Intermediate coupling in the np² configuration

1. Premises and conventions

I want the levels of two equivalent p electrons as functions of their Coulomb repulsion and their spin–orbit interaction, with the ratio of the two left free. I work from four premises.

(a) The electrons move in a fixed spherical potential U(r), which stands for the nucleus and the closed shells. The unperturbed Hamiltonian H⁰ is the sum of the two kinetic energies and U(r₁) + U(r₂). There is no external field.

(b) Both electrons occupy a shell np of one-electron energy η. Its six spin-orbitals R(r)Y₁ₘχ, with m = 1, 0, −1 and χ = ↑ or ↓, share one real radial function, normalised by ∫R²r² dr = 1. No other configuration has the unperturbed energy 2η.

(c) The perturbation is

V = e²/(4πε₀r₁₂) + ξ(r₁) l₁·s₁ + ξ(r₂) l₂·s₂,   (1)

with r₁₂ the distance between the electrons and all angular momenta in units of ħ. I define the spin–orbit parameter ζ = ∫ξR²r² dr and take it to be positive.

(d) I keep the first order in V as a whole, so that no other configuration is mixed in.

For the spherical harmonics and the Clebsch–Gordan coefficients I use the Condon–Shortley phases, and I couple L and S in that order. With these phases each nonzero matrix element of l₊ and l₋ in the p shell is √2, and each one of s₊ and s₋ is 1.

Two electrons in six spin-orbitals have 6·5/2 = 15 antisymmetric states, all of unperturbed energy 2η. To split them I write the Hamiltonian as H⁰ + λV, the state as ψ⁰ + λψ¹ + … and the energy as 2η + λE¹ + …. The terms linear in λ give (H⁰ − 2η)ψ¹ = (E¹ − V)ψ⁰. The projector Π onto the 15 states annihilates the left side, and Πψ⁰ = ψ⁰, so

ΠVΠ ψ⁰ = E¹ψ⁰.   (2)

I set λ = 1. The task is to diagonalise both parts of V together in this space.

2. Reduction by symmetry

The nine orbital products |m₁ m₂⟩ couple to total orbital angular momentum L = 2, 1 and 0. Under exchange of the electrons the coupled function is symmetric for even L and antisymmetric for odd L. The spin function is antisymmetric for S = 0 and symmetric for S = 1. The Pauli principle therefore pairs even L with S = 0 and odd L with S = 1. This leaves the terms ¹D, ³P and ¹S, with 5 + 9 + 1 = 15 states. Coupling L and S to J gives five levels: ³P₀, ³P₁, ³P₂, ¹D₂ and ¹S₀.

Both parts of V are unchanged by a joint rotation of positions and spins, so V commutes with J = L + S. By the Wigner–Eckart theorem its matrix is diagonal in J and in the projection M, and independent of M. The value J = 1 occurs once, while J = 0 and J = 2 each occur twice. Equation (2) thus reduces to one number and two matrices of order two. I am free to evaluate each at any M, and I choose M = J.

3. The Coulomb repulsion

The repulsion commutes with L and S separately, and each term occurs once. It is therefore diagonal in the five levels, with one value for each term. To find these values I use the multipole expansion

1/r₁₂ = Σₖ (rᵏ/r′ᵏ⁺¹) Pₖ(cos ω),

where r is the smaller and r′ the larger of r₁ and r₂, ω is the angle between the two position vectors, and Pₖ is a Legendre polynomial. The radial integrations give the Slater integrals

F⁽ᵏ⁾ = [e²/(4πε₀)] ∫∫ (rᵏ/r′ᵏ⁺¹) R(r₁)² R(r₂)² r₁² r₂² dr₁ dr₂.   (3)

Between two p orbitals, parity requires k to be even and the triangle rule requires k ≤ 2. Within the shell the repulsion is then F⁽⁰⁾ + F⁽²⁾P₂(cos ω). I define F₀ = F⁽⁰⁾ and F₂ = F⁽²⁾/25. Both are positive, because the integrand of (3) is nowhere negative.

The addition theorem separates the two electrons: P₂(cos ω) is the sum over q = −2, …, 2 of C(q) for electron 1 times C(q)* for electron 2, where C(q) is √(4π/5) times the spherical harmonic of rank 2 and projection q. I write c(m, m′) = ⟨m|C(m − m′)|m′⟩, which is real. The azimuthal integrations require m₁ + m₂ = m₁′ + m₂′, and when this holds

⟨m₁ m₂|P₂(cos ω)|m₁′ m₂′⟩ = c(m₁, m₁′) c(m₂′, m₂).   (4)

Let u be the cosine of the polar angle and φ the azimuth. The functions I need are

Y₁₀ = √(3/(4π)) u,
Y₁,±₁ = ∓√(3/(8π)) √(1 − u²) exp(±iφ),
C(0) = P₂(u) = (3u² − 1)/2,
C(1) = −√(3/2) u √(1 − u²) exp(iφ).

Integrating over φ, and then over u from −1 to 1, I get

c(0, 0) = (3/2) ∫u² P₂(u) du = 2/5,
c(1, 1) = c(−1, −1) = (3/4) ∫(1 − u²) P₂(u) du = −1/5,
c(1, 0) = (3√3/4) ∫u²(1 − u²) du = √3/5.

For L = 2 I take the orbital state |1 1⟩. By (4) the mean of P₂(cos ω) in it is c(1, 1)² = 1/25.

For L = 1 I take (|1 0⟩ − |0 1⟩)/√2. The mean is the direct element minus the exchange element, c(1, 1)c(0, 0) − c(1, 0)² = −2/25 − 3/25 = −5/25.

For L = 0 I use the invariance of the trace. Over the nine products the trace of P₂(cos ω) is [c(1, 1) + c(0, 0) + c(−1, −1)]² = 0. In the coupled basis it is 5(1/25) + 3(−5/25) plus the value for L = 0, so that value is 10/25.

From here on I measure energies from 2η + F₀. The term energies are

E(³P) = −5F₂,   E(¹D) = F₂,   E(¹S) = 10F₂.   (5)

4. The spin–orbit interaction

After the radial integration the spin–orbit part of (1) is ζW, with W = w(1) + w(2) and w = l·s. In ladder operators, w is the product of the z components of l and s plus (l₊s₋ + l₋s₊)/2. I label a spin-orbital by m and an arrow, and find

w|1↑⟩ = ½|1↑⟩,
w|1↓⟩ = −½|1↓⟩ + |0↑⟩/√2,
w|0↑⟩ = |1↓⟩/√2,
w|0↓⟩ = |−1↑⟩/√2,
w|−1↑⟩ = −½|−1↑⟩ + |0↓⟩/√2,
w|−1↓⟩ = ½|−1↓⟩.   (6)

I write [α, β] = (α(1)β(2) − β(1)α(2))/√2 for a normalised determinant. It changes sign when its entries are swapped and vanishes when they are equal. A sum of one-electron operators acts on the entries in turn: W[α, β] = [wα, β] + [α, wβ].

Let T(μ, σ) be the ³P state with orbital projection μ and spin projection σ. I fix the phase by T(1, 1) = [1↑, 0↑]. Each application of L₋ or S₋, followed by division by √2, lowers one projection by a unit and gives

T(1, 0) = ([1↑, 0↓] + [1↓, 0↑])/√2,
T(1, −1) = [1↓, 0↓],
T(0, 1) = [1↑, −1↑],
T(0, 0) = ([1↑, −1↓] + [1↓, −1↑])/√2,
T(−1, 1) = [0↑, −1↑].

The block J = 2. Two determinants have M = 2. One is |³P₂⟩ = T(1, 1) = [1↑, 0↑]. The other is |¹D₂⟩ = [1↑, 1↓], which is |1 1⟩ times the spin singlet (↑↓ − ↓↑)/√2. I apply (6) to each. In the second, the diagonal contributions ½ and −½ cancel, and so

W|³P₂⟩ = ½|³P₂⟩ + |¹D₂⟩/√2,
W|¹D₂⟩ = |³P₂⟩/√2.   (7)

The block J = 1. The Clebsch–Gordan coefficients give, for M = 1,

|³P₁⟩ = (T(1, 0) − T(0, 1))/√2 = ½[1↑, 0↓] + ½[1↓, 0↑] − [1↑, −1↑]/√2.

By (6) the three determinants transform as

W[1↑, 0↓] = ½[1↑, 0↓] + [1↑, −1↑]/√2,
W[1↓, 0↑] = −½[1↓, 0↑],
W[1↑, −1↑] = [1↑, 0↓]/√2.

In the second line both spin-flip terms vanish, since each puts two electrons in the same spin-orbital. Collecting terms, I find the coefficients −1/4, −1/4 and 1/(2√2) for the three determinants in W|³P₁⟩. Each is −½ times the original coefficient, so

W|³P₁⟩ = −½|³P₁⟩.   (8)

The block J = 0. Five determinants have M = 0:

D₁ = [1↓, 0↓],   D₂ = [0↑, −1↑],   D₃ = [1↑, −1↓],   D₄ = [1↓, −1↑],   D₅ = [0↑, 0↓].

The triplet state is (T(1, −1) − T(0, 0) + T(−1, 1))/√3. The singlet state is the orbital function (|1 −1⟩ − |0 0⟩ + |−1 1⟩)/√3 times the spin singlet. In determinants these read

|³P₀⟩ = (D₁ + D₂)/√3 − (D₃ + D₄)/√6,
|¹S₀⟩ = (D₃ − D₄ − D₅)/√3.

From (6),

WD₁ = −½D₁ + (D₄ + D₅)/√2,
WD₂ = −½D₂ + (D₄ + D₅)/√2,
WD₃ = D₃,
WD₄ = −D₄ + (D₁ + D₂)/√2,
WD₅ = (D₁ + D₂)/√2.

Substituting, and comparing with the two states, I obtain

W|³P₀⟩ = −(D₁ + D₂)/√3 + (−D₃ + 3D₄ + 2D₅)/√6 = −|³P₀⟩ − √2|¹S₀⟩,
W|¹S₀⟩ = (D₃ + D₄ − √2(D₁ + D₂))/√3 = −√2|³P₀⟩.   (9)

The two off-diagonal elements agree, as the Hermiticity of W requires.

5. The energy matrices and their solution

I add the term energies (5) to ζ times (7), (8) and (9). The level J = 1 has no partner to mix with and lies at

E₁ = −5F₂ − ζ/2.   (10)

For J = 0, in the basis (³P₀, ¹S₀) and written row by row, the matrix is

A₀ = [[−5F₂ − ζ, −√2 ζ], [−√2 ζ, 10F₂]].   (11)

For J = 2, in the basis (³P₂, ¹D₂), it is

A₂ = [[−5F₂ + ζ/2, ζ/√2], [ζ/√2, F₂]].   (12)

A real symmetric matrix [[a, b], [b, d]] has the secular equation (a − E)(d − E) = b². Its roots are (a + d)/2 ± Δ/2, with Δ = √((d − a)² + 4b²). Reversing the phase of one basis state reverses b and leaves the roots unchanged. Applied to (11) and (12), this gives

E₀± = (5F₂ − ζ)/2 ± Δ₀/2,   Δ₀ = √((15F₂ + ζ)² + 8ζ²),   (13)

E₂± = −2F₂ + ζ/4 ± Δ₂/2,   Δ₂ = √((6F₂ − ζ/2)² + 2ζ²).   (14)

Under premises (a) to (d), equations (10), (13) and (14) give the five levels for every ratio ζ/F₂.

For the eigenvectors I put cos 2θ = (d − a)/Δ and sin 2θ = 2b/Δ. The matrix is then (a + d)/2 times the unit matrix plus (Δ/2)[[−cos 2θ, sin 2θ], [sin 2θ, cos 2θ]]. By the angle-difference formulas the last matrix reverses the vector (cos θ, −sin θ), which therefore belongs to the lower root. For J = 0, where b is negative, I move its sign into the vector, so that both angles lie between 0 and π/2. The lower states are

|0₋⟩ = cos θ₀ |³P₀⟩ + sin θ₀ |¹S₀⟩,   cos 2θ₀ = (15F₂ + ζ)/Δ₀,
|2₋⟩ = cos θ₂ |³P₂⟩ − sin θ₂ |¹D₂⟩,   cos 2θ₂ = (6F₂ − ζ/2)/Δ₂.   (15)

The upper states are the orthogonal combinations. The singlet weight in each lower state is sin²θ = (1 − cos 2θ)/2.

Counting each level once for each value of M, I find that the 15 energies sum to

(5F₂ − ζ) + 3(−5F₂ − ζ/2) + 5(−4F₂ + ζ/2) = −30F₂.   (16)

The centre of gravity is thus −2F₂ for any ζ.

6. The LS limit

Let x = ζ/F₂ be small. For d > a the square root expands as Δ = d − a + 2b²/(d − a) + …, so the two diagonal energies are pushed apart, each by b²/(d − a). To second order in ζ, I may replace d − a by 15F₂ for J = 0 and by 6F₂ for J = 2. With remainders of order ζ³/F₂²,

E₀₋ ≈ −5F₂ − ζ − 2ζ²/(15F₂),
E₂₋ ≈ −5F₂ + ζ/2 − ζ²/(12F₂),
E₂₊ ≈ F₂ + ζ²/(12F₂),
E₀₊ ≈ 10F₂ + 2ζ²/(15F₂).   (17)

At first order the triplet intervals are E₁ − E₀₋ = ζ/2 and E₂₋ − E₁ = ζ. Each is proportional to the larger of its two J values, which is the Landé interval rule. At second order the singlets push ³P₀ and ³P₂ down and leave ³P₁ in place. The ratio of the intervals becomes

ρ = (E₂₋ − E₁)/(E₁ − E₀₋) = 2(1 − x/12 + …)/(1 + 4x/15 + …) = 2 − 7x/10 + O(x²).   (18)

From sin 2θ₀ = 2√2 ζ/Δ₀ and sin 2θ₂ = √2 ζ/Δ₂, the angles start as θ₀ ≈ √2 x/15 and θ₂ ≈ √2 x/12. The departure from the interval rule is therefore of first order in x, whereas the singlet weights are of second order.

7. The jj limit and the connection between the limits

For large x I rearrange the radicands of (13) and (14):

Δ₀² = (3ζ + 5F₂)² + 8(5F₂)²,   Δ₂² = (3ζ/2 − 2F₂)² + 8(2F₂)².   (19)

Hence Δ₀ ≈ 3ζ + 5F₂ and Δ₂ ≈ 3ζ/2 − 2F₂, with remainders of order F₂²/ζ. To this order

E₀₋ ≈ −2ζ,
E₁ = −5F₂ − ζ/2,   E₂₋ ≈ −F₂ − ζ/2,
E₂₊ ≈ −3F₂ + ζ,   E₀₊ ≈ 5F₂ + ζ.   (20)

I can identify the three groups by coupling each electron separately at F₂ = 0. Since w = [j(j + 1) − 2 − 3/4]/2, an electron has spin–orbit energy −ζ for j = 1/2 and ζ/2 for j = 3/2. For two electrons with the same half-integer j, the antisymmetric states are those of even J. The pair (1/2, 1/2) thus has energy −2ζ and J = 0. The pair (3/2, 1/2) has energy −ζ/2 and J = 1 or 2. The pair (3/2, 3/2) has energy ζ and J = 0 or 2. These energies and J values are those of (20) at F₂ = 0, and they account for 1 + 8 + 6 = 15 states.

In the same limit (15) gives cos 2θ₀ → 1/3 and cos 2θ₂ → −1/3. The singlet weights of the lower states tend to 1/3 for J = 0 and to 2/3 for J = 2.

To connect the limits I show that no levels cross for positive F₂ and ζ. First, Δ₀ > 15F₂ + ζ gives E₀₋ < −5F₂ − ζ < E₁. Second, A₂ minus E₁ times the unit matrix has trace 6F₂ + 3ζ/2 and determinant 6F₂ζ. Both are positive, so both J = 2 levels lie above E₁. Their separation Δ₂ is positive and, as the difference of two positive eigenvalues, smaller than that trace. Third, (19) gives Δ₀ > 3ζ + 5F₂, and with the bound on Δ₂,

E₀₊ − E₂₊ = 9F₂/2 − 3ζ/4 + (Δ₀ − Δ₂)/2 > 4F₂.

The order is therefore E₀₋ < E₁ < E₂₋ < E₂₊ < E₀₊ throughout. As x grows from zero to infinity, the levels go over as follows:

³P₀ → (1/2, 1/2), J = 0,
³P₁ → (3/2, 1/2), J = 1,
³P₂ → (3/2, 1/2), J = 2,
¹D₂ → (3/2, 3/2), J = 2,
¹S₀ → (3/2, 3/2), J = 0.

To follow this connection between the limits, I plot the five levels (10), (13) and (14) against x at fixed F₂, measured from 2η + F₀ in units of F₂ and each labelled with its LS limit. The three terms at x = 0 spread without crossing into the three jj groups: the lowest level falls alone with a slope that tends to −2, the next two become parallel with slope −1/2, and the upper two approach slope 1.

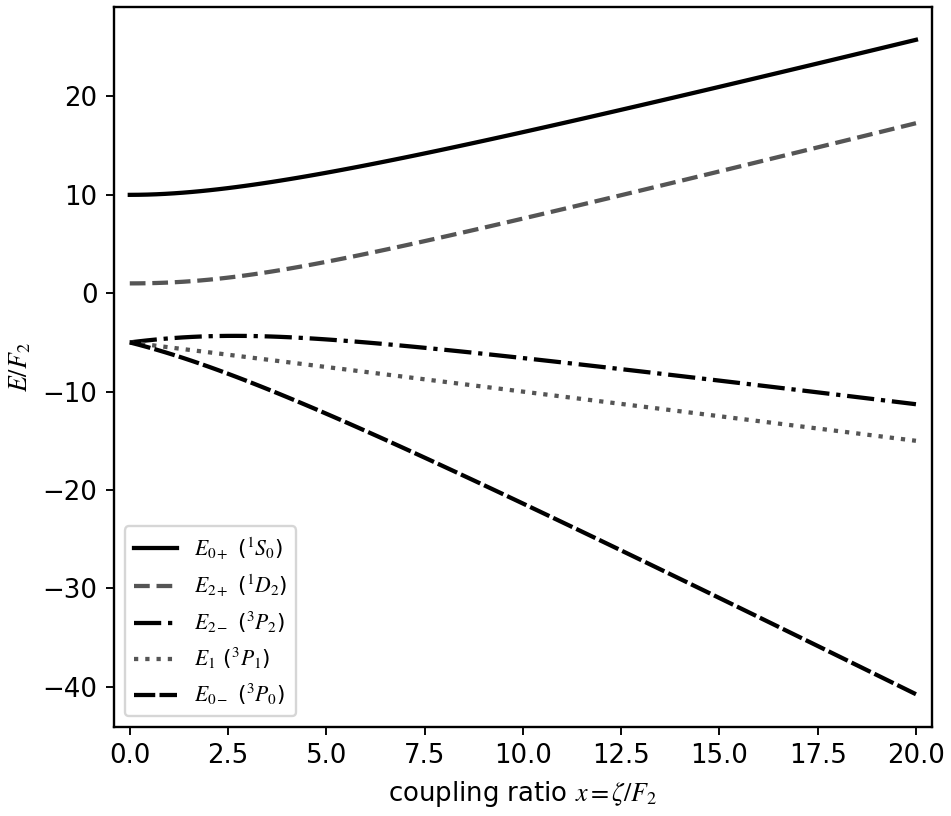

8. The configuration np⁴

I now apply the same premises to four electrons in the shell, with the repulsion summed over all pairs and with F₀, F₂ and ζ formed from that shell's radial function. Let a†(α) create an electron in the spin-orbital α. I define hole operators by b†(α) = a(α) and b(α) = a†(α). They obey the same anticommutation rules as the electron operators, their vacuum is the full shell, and np⁴ is the space of two holes.

For the spin–orbit operator, one anticommutation gives

Σ w(α, β) a†(α)a(β) = tr w − Σ w(α, β) b†(β)b(α),

where the sums run over all spin-orbital labels. By (6) the matrix w is real, symmetric and traceless. The holes therefore have the same spin–orbit operator as the electrons, with the opposite sign.

The repulsion is ½ Σ v(αβ, γδ) a†(α)a†(β)a(δ)a(γ), where v(αβ, γδ) is its element between the products α(1)β(2) and γ(1)δ(2). I substitute the hole operators and move every b to the right. The result is

K − Σ g(α, γ) b†(γ)b(α) + ½ Σ v(αβ, γδ) b†(γ)b†(δ)b(β)b(α),

where g(α, γ) is the sum over β of v(αβ, γβ) − v(αβ, βγ), and K = ½ tr g.

By (4) the elements v are real, so Hermiticity gives v(αβ, γδ) = v(γδ, αβ). The last term is then the same repulsion between holes as between electrons. The constant K is the sum of the diagonal Coulomb elements of the 15 determinants of np², and by (16), with F₀ restored, it equals 15F₀ − 30F₂. The matrix g is a sum over a complete shell, so it is invariant under separate rotations of orbit and spin. The six spin-orbitals are irreducible under these rotations, and by Schur's lemma g is a multiple of the unit matrix. Its trace fixes the multiple as K/3. For two holes the first two terms together give K − K/3 − K/3 = 5F₀ − 10F₂.

It remains to identify the labels. The step I used for w turns each component of l and s into minus its transpose. The x and z components are real and symmetric and change sign, while the y components are imaginary and antisymmetric and do not. Hence L², S² and J² have the same matrices for two holes as for two electrons.

The levels of np⁴ therefore follow from (10) to (14) by the replacement ζ → −ζ. Including the F₀ of the hole pair, they are measured from 4η + 6F₀ − 10F₂. For small x the triplet is inverted: to first order ³P₂, ³P₁ and ³P₀ lie at −ζ/2, ζ/2 and ζ from the term energy −5F₂.

9. Numerical illustration: a model of silicon 3p²

I model the 3p² configuration of a free silicon atom with the assumed round parameters F₂ = 1000 cm⁻¹ and ζ = 150 cm⁻¹, quoting energies as wavenumbers E/(hc). All the numbers below belong to this model. The coupling ratio is x = 0.150, and the two square roots are Δ₀ = 15155.94 cm⁻¹ and Δ₂ = 5928.80 cm⁻¹.

In the table I name each level by its LS limit. The first three numerical columns are measured from 2η + F₀, and all entries are in cm⁻¹.

Level | First order in ζ | Second order in ζ | From (10), (13), (14) | Height above lowest level
³P₀ | -5150.00 | -5153.00 | -5152.97 | 0
³P₁ | -5075.00 | -5075.00 | -5075.00 | 77.97
³P₂ | -4925.00 | -4926.88 | -4926.90 | 226.07
¹D₂ | 1000.00 | 1001.88 | 1001.90 | 6154.87
¹S₀ | 10000.00 | 10003.00 | 10002.97 | 15155.94

The largest difference between the second-order values (17) and the roots (13) and (14) is 0.030 cm⁻¹. By (15), the weight of ¹S₀ in the lowest level is 0.0196 %, and the weight of ¹D₂ in the lower J = 2 level is 0.0320 %.

This mixing lowers ³P₀ by 2.97 cm⁻¹ and ³P₂ by 1.90 cm⁻¹ from their first-order positions. The lower triplet interval consequently widens from 75.00 to 77.97 cm⁻¹, and the upper one narrows from 150.00 to 148.10 cm⁻¹. Their ratio is ρ = 1.899, against 1.895 from the linear expansion (18). In this model the three lowest levels each keep a triplet weight above 99.9 %, while their interval ratio falls 5.0 % below the Landé value.